# Why does the Kelvin formula for the thermopower change sign at fillings 2/3, 1 and 4/3?

**Question.** I describe a narrow-band oxide film by a Hubbard model in the atomic limit: one orbital per site, repulsion $U$ between two electrons on the same site, and hopping much weaker than $kT$. For the thermopower I was given the Kelvin formula

$$S_K=\frac1q\left(\frac{\partial s}{\partial n}\right)_T=-\frac1q\left(\frac{\partial\mu}{\partial T}\right)_n ,$$

together with the claim that it changes sign at $n=2/3$, $1$ and $4/3$ electrons per site. Where does the formula come from, how is it related to the Mott and Heikes formulas, and do the three sign changes survive at any temperature?

---

**Answer.** The three fillings belong to the limit $kT\ll U$. At higher temperature the outer two move towards $n=1$, and they disappear at a temperature that can be calculated. The problems below build this up, each with its solution.

**Conventions.** One carrier has charge $q$, so $q=-e$ for electrons. The thermopower is defined by $E=S\,\nabla T$ at zero electric current, where $E$ is the field that drives the carriers, including any gradient of the chemical potential. The density $n$ and the entropy $s$ refer to the same volume, or to one site of a lattice. The volume is fixed.

## Problem 1: from the order of limits to a derivative

*Apply a potential $\phi$ and a field $\psi$ that couples to $K=H-\mu N$, both at wavevector $k$ and frequency $\omega$. Find the thermopower when $\omega\to0$ is taken before $k\to0$.*

**Solution.** The perturbation is

$$H'=\int dx\,\big[\psi(x)\,K(x)+q\phi(x)\,n(x)\big].$$

By Luttinger's relation, in linear response $T\nabla\psi$ drives currents as $\nabla T$ does. The thermopower at $(k,\omega)$ is therefore the ratio in $-\nabla\phi=S\,T\nabla\psi$ at which the current vanishes.

Charge conservation reads $\omega q\,\delta n=k\,j$. For nonzero $k$ and $\omega$, zero current and zero density change are thus the same condition, and we may work with the density.

Now let $\omega\to0$ first. I assume that the static response is that of thermal equilibrium, and that correlations have a finite range. For small $k$ each region then has the grand canonical weight

$$\exp\{-\beta[(1+\psi)(H-\mu N)+q\phi N]\},\qquad \beta=\frac1{kT}.$$

(In $\beta$ and in all products with $T$, $k$ is Boltzmann's constant.) To first order this is an equilibrium weight with

$$\delta T=-T\psi,\qquad \delta\mu=-q\phi .$$

The density change is

$$\delta n=-\left(\frac{\partial n}{\partial T}\right)_\mu T\psi-\left(\frac{\partial n}{\partial\mu}\right)_T q\phi .$$

Setting it to zero gives

$$q\phi=-\frac{(\partial n/\partial T)_\mu}{(\partial n/\partial\mu)_T}\,T\psi=\left(\frac{\partial\mu}{\partial T}\right)_n T\psi .$$

The last step is the cyclic rule for partial derivatives. Comparison with $-\nabla\phi=S\,T\nabla\psi$ yields

$$S_K=-\frac1q\left(\frac{\partial\mu}{\partial T}\right)_n .$$

The free-energy density obeys $df=-s\,dT+\mu\,dn$. Its mixed second derivatives are equal, so $-(\partial\mu/\partial T)_n=(\partial s/\partial n)_T$, which is the other form of the formula.

So $qS_K$ is the entropy gained per added carrier at constant temperature. The transport thermopower takes the limits in the opposite order, $k\to0$ before $\omega\to0$. Problem 2 shows that the two orders can give different values.

## Problem 2: independent electrons and the Mott formula

*Evaluate $S_K$ for independent electrons with density of states $g(E)$. Compare it with the Boltzmann result, and specialise to a degenerate free-electron band.*

**Solution.** The density is $n=\int g f\,dE$ with the Fermi function $f$. Its derivatives are

$$\left(\frac{\partial f}{\partial T}\right)_\mu=\frac{E-\mu}{T}\left(-\frac{\partial f}{\partial E}\right),\qquad \left(\frac{\partial f}{\partial\mu}\right)_T=-\frac{\partial f}{\partial E}.$$

From Problem 1, $qS_K=(\partial n/\partial T)_\mu/(\partial n/\partial\mu)_T$, hence

$$S_K=\frac{1}{qT}\,\frac{\int g(E)\,(E-\mu)\,(-\partial f/\partial E)\,dE}{\int g(E)\,(-\partial f/\partial E)\,dE}.$$

The Boltzmann equation with a relaxation time $\tau(E)$ gives the same expression with the transport function $\sigma(E)$ in place of $g(E)$.

Let $g$ be smooth near $\mu$, and let $kT$ be small compared with the distance from $\mu$ to the band edge. Expand $g(E)=g(\mu)+g'(\mu)(E-\mu)+\dots$ and use

$$\int(E-\mu)^2\left(-\frac{\partial f}{\partial E}\right)dE=\frac{\pi^2}{3}(kT)^2 .$$

The term linear in $E-\mu$ drops out of the denominator, and the constant term drops out of the numerator. To leading order in $T$,

$$S_K=\frac{\pi^2k^2T}{3q}\left.\frac{d\ln g}{dE}\right|_{E_F}.$$

This is the Mott formula with $g(E)$ in place of $\sigma(E)$. For free electrons in three dimensions $g\propto\sqrt E$, so $d\ln g/dE=1/(2E_F)$ and

$$S_K=\frac{\pi^2k^2T}{6\,qE_F}.$$

For a model metal line with an assumed Fermi energy of 5 eV at 300 K, this is −7.33 × 10⁻⁷ V/K.

The transport function is $\sigma(E)\propto g\,v_x^2\,\tau$. Averaged over directions, $v_x^2\propto E$, so $\sigma\propto E^{3/2}\tau(E)$. If $\tau$ does not depend on energy, $d\ln\sigma/dE=3/(2E_F)$, and the Mott value is three times $S_K$. If $\tau\propto1/E$, then $\sigma\propto g$ and the two agree. The Kelvin formula keeps the counting of states and leaves out the energy dependence of velocity and scattering.

## Problem 3: Heikes, or counting configurations

*Let each lattice site have finitely many states, and let $kT$ be much larger than all energies that distinguish the allowed configurations at fixed $n$. Find $S_K$ for one orbital with spin (a) when $kT\gg U$, and (b) when $kT\ll U$ while the hopping is still much weaker than $kT$.*

**Solution.** All allowed configurations at a given $n$ are equally likely, so $s=k\ln W$ per site, where $W$ is the number of configurations per site. With $u$ the energy per site,

$$\mu=\left(\frac{\partial u}{\partial n}\right)_T-T\left(\frac{\partial s}{\partial n}\right)_T .$$

If $(\partial u/\partial n)_T$ stays bounded as $T$ grows, then $\mu/T\to-(\partial s/\partial n)_T$, and the Kelvin formula becomes the Heikes formula $S=-\mu/(qT)$.

**(a) $kT\gg U$.** The electrons occupy $2$ spin-orbitals per site without further restriction. Stirling's formula gives

$$\frac sk=2\ln2-n\ln n-(2-n)\ln(2-n),\qquad S_K=\frac kq\ln\frac{2-n}{n}.$$

The one zero is at $n=1$.

**(b) $kT\ll U$.** The number of doubly occupied sites is now as small as the filling permits.

*Below half filling*, a fraction $n$ of the sites is singly occupied with two spin states each, and a fraction $1-n$ is empty:

$$\frac sk=-n\ln n-(1-n)\ln(1-n)+n\ln2,\qquad S_K=\frac kq\ln\frac{2(1-n)}{n}.$$

This vanishes when $2(1-n)=n$, which is $n=2/3$.

*Above half filling*, a fraction $n-1$ is doubly occupied and a fraction $2-n$ is singly occupied:

$$\frac sk=-(n-1)\ln(n-1)-(2-n)\ln(2-n)+(2-n)\ln2,$$

$$S_K=\frac kq\ln\frac{2-n}{2(n-1)}.$$

This vanishes at $n=4/3$. The energy $u=U(n-1)$ adds the constant $U$ to $\mu$. It drops out of $(\partial\mu/\partial T)_n$, although it would remain in $-\mu/(qT)$.

The zeros have a simple meaning. At $n=2/3$, empty, spin-up and spin-down sites are equally frequent, and the entropy reaches its maximum of $k\ln3$ per site. At $n=1$ it is $k\ln2$. The entropy therefore rises up to $2/3$, falls to $n=1$, rises again up to $4/3$ and falls beyond, and $qS_K$ is its slope.

The two expressions in (b) diverge with opposite signs as $n\to1$ from the two sides. To see how $S_K$ passes through half filling, we need the model at finite $U/kT$.

## Problem 4: the atomic limit at any temperature

*Find the filling and $S_K$ for arbitrary $U/kT$ with $U>0$, taking the limit of vanishing hopping.*

**Solution.** A site has the states empty, up, down and double. Define

$$y=\frac{U}{2kT},\qquad a=\frac{\mu-U/2}{kT}.$$

The partition function of one site is

$$Z=1+2e^{\mu/kT}+e^{(2\mu-U)/kT}=2e^{a}\,(\cosh a+e^{y}).$$

The filling follows from $n=\partial\ln Z/\partial a$ at fixed $y$:

$$n-1=\frac{\sinh a}{\cosh a+e^{y}}.\tag{1}$$

The right side is odd in $a$ and increases with $a$, so half filling means $a=0$, or $\mu=U/2$, at every temperature.

For the Kelvin formula, write $\mu=U/2+kTa$ and differentiate at fixed $n$:

$$\left(\frac{\partial\mu}{\partial T}\right)_n=ka+kT\left(\frac{\partial a}{\partial T}\right)_n .$$

Setting the differential of (1) to zero gives

$$(1+e^{y}\cosh a)\,da=e^{y}\sinh a\,dy .$$

Since $T\,dy/dT=-y$,

$$\frac{qS_K}{k}=\frac{y\sinh a}{e^{-y}+\cosh a}-a .\tag{2}$$

To use (2) at a prescribed filling, solve (1) for $a$. With $\delta=n-1$ it is a quadratic equation for $e^a$, whose positive root is

$$e^{a}=\frac{\delta e^{y}+\sqrt{\delta^2e^{2y}+1-\delta^2}}{1-\delta}.\tag{3}$$

**Check at high temperature.** For $y\to0$, (1) becomes $n-1=\tanh(a/2)$, so $a=\ln[n/(2-n)]$, and (2) becomes $qS_K/k=-a$. This is case (a) of Problem 3.

**Check at low temperature.** For $y\to\infty$ at fixed $n>1$, (3) gives $a-y\to\ln[2\delta/(1-\delta)]$, and (2) tends to $y-a$. This is case (b) above half filling. The case $n<1$ follows because (2) is odd in $a$.

## Problem 5: how many sign changes, and where?

*Find all zeros of $S_K$ as a function of filling, and their limit for $kT\ll U$.*

**Solution.** Equation (2) is odd in $a$, so $S_K=0$ at $n=1$, and the other zeros come in pairs $n=1\pm\delta_0$. It suffices to study $a>0$. Rewrite (2) as

$$\frac{qS_K}{k}=\frac{\sinh a}{e^{-y}+\cosh a}\,\big[y-h(a)\big],\qquad h(a)=\frac{a\,(e^{-y}+\cosh a)}{\sinh a}.$$

The prefactor is positive, so the sign is that of $y-h(a)$. The derivative of $h$ is

$$h'(a)=\frac{\sinh a\cosh a-a-e^{-y}(a\cosh a-\sinh a)}{\sinh^2a}.$$

For $a>0$ we have $a\cosh a>\sinh a$, and $e^{-y}<1$. The numerator is therefore larger than

$$\sinh a\cosh a-a-(a\cosh a-\sinh a)=(1+\cosh a)(\sinh a-a)>0 .$$

So $h$ increases steadily from $h(0)=1+e^{-y}$ to infinity, which leaves two cases.

- If $y>1+e^{-y}$, there is one zero $a_0>0$. With its mirror image and half filling, $S_K$ has three sign changes.
- If $y\le1+e^{-y}$, there is no zero at $a>0$, and $S_K$ changes sign at $n=1$ alone.

The borderline is $y^*=1+e^{-y^*}$, solved by $y^*=1+W(1/e)$ with the Lambert function $W$. Numerically $y^*=$ 1.278. The three sign changes exist for

$$T<T^*=\frac{U}{2y^*k},$$

that is, for $kT$ below 0.391 $U$.

**Low-temperature limit.** The condition $h(a_0)=y$ can be written

$$y-a_0=\frac{2a_0}{e^{2a_0}-1}+\frac{a_0e^{-y}}{\sinh a_0}.$$

As $y\to\infty$, $a_0$ grows without bound and the right side vanishes, so $a_0-y\to0$. Equation (1) then gives

$$\delta_0\to\frac{1/2}{1/2+1}=\frac13 .$$

The outer zeros are at $n=2/3$ and $n=4/3$, as the counting found.

**First correction.** To leading order $y-a_0=4y\,e^{-2y}$. Inserting this in (1) and expanding in $e^{-2y}=e^{-U/kT}$ gives

$$\delta_0\simeq\frac13-\frac49\left(1+\frac{U}{kT}\right)e^{-U/kT}.$$

Both outer zeros start to move towards half filling, with an activated temperature dependence.

## Problem 6: the oxide film as a model

*Take electrons, $q=-e$, and an assumed repulsion $U$ of 0.3 eV, with hopping much weaker than $kT$. Find the sign-change fillings at several temperatures, and the values of $S_K$ at 300 K between them.*

**Solution.** Three sign changes exist below $T^*=$ 1362 K. Solving $h(a_0)=y$ and inserting $a_0$ in (1) gives

| $T$ (K) | lower zero | middle zero | upper zero |
|---|---|---|---|
| 300 | 0.6667 | 1 | 1.333 |
| 600 | 0.6762 | 1 | 1.324 |
| 900 | 0.7219 | 1 | 1.278 |
| 1200 | 0.8251 | 1 | 1.175 |

At 300 K the model is in the regime $kT\ll U$, and the outer zeros lie within one part in a thousand of $2/3$ and $4/3$.

For the thermopower, take one filling in each of the four intervals. Equation (3) gives $a$, and equation (2) gives $S_K$:

| filling $n$ | $S_K$ at 300 K (V/K) |
|---|---|
| 0.4 | −9.47 × 10⁻⁵ |
| 0.8 | 5.97 × 10⁻⁵ |
| 1.2 | −5.97 × 10⁻⁵ |
| 1.6 | 9.47 × 10⁻⁵ |

These values agree with the counting formulas of Problem 3(b) to within one percent. The signs alternate because the slope of the entropy does:

- For $n$ below the lower zero, an added electron raises the entropy. With $q=-e$, $S_K$ is negative.
- Between the lower zero and $n=1$, an added electron removes an empty site and lowers the entropy. $S_K$ is positive.
- Between $n=1$ and the upper zero, an added electron creates a doubly occupied site among singly occupied ones. The entropy rises, and $S_K$ is negative.
- Above the upper zero, an added electron removes one of the remaining singly occupied sites and lowers the entropy. $S_K$ is positive.

So the claim in the question holds for $S_K$ in the window where the hopping is much weaker than $kT$ and $kT\ll U$. At finite $U/kT$ the outer zeros are $1\pm\delta_0(T)$, and from $T^*$ upwards the sign change at half filling is the one that remains.

The filling $n$ is varied in the plot of $S_K$, in units of $k/e$, for $U=$ 0.3 eV and three fixed temperatures. At 300 K the curve crosses zero close to $2/3$, at $1$ and close to $4/3$, and at 900 K the outer crossings have moved towards half filling. At 2400 K, above $T^*$, the only crossing is at $n=1$.

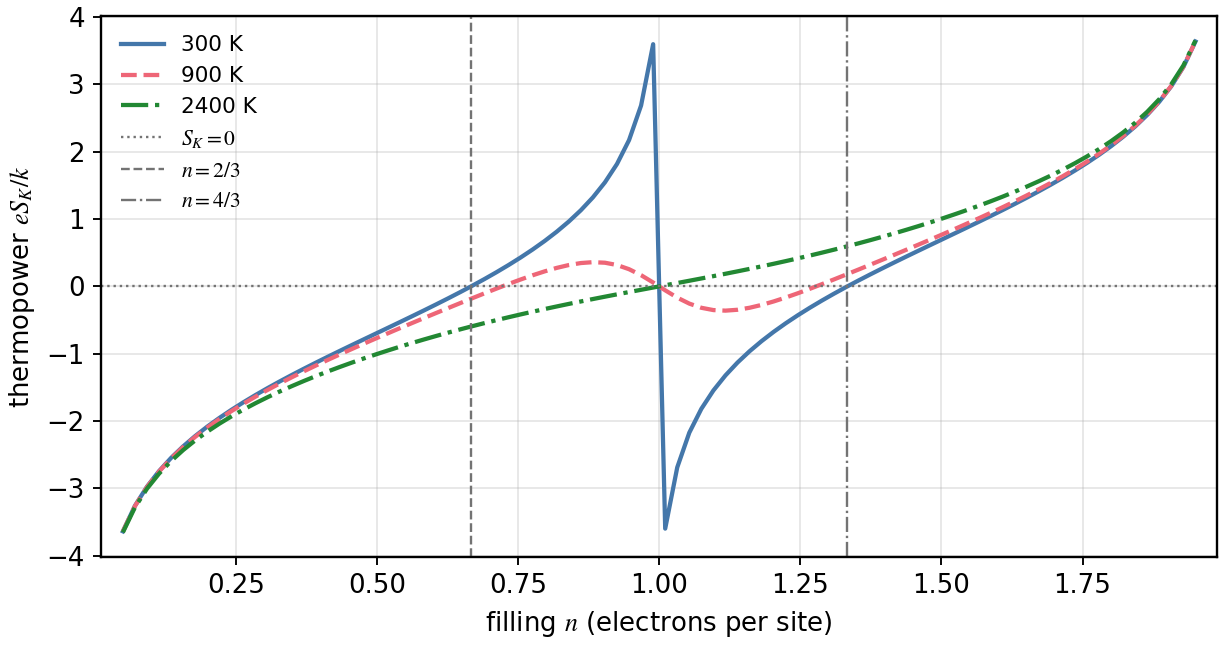

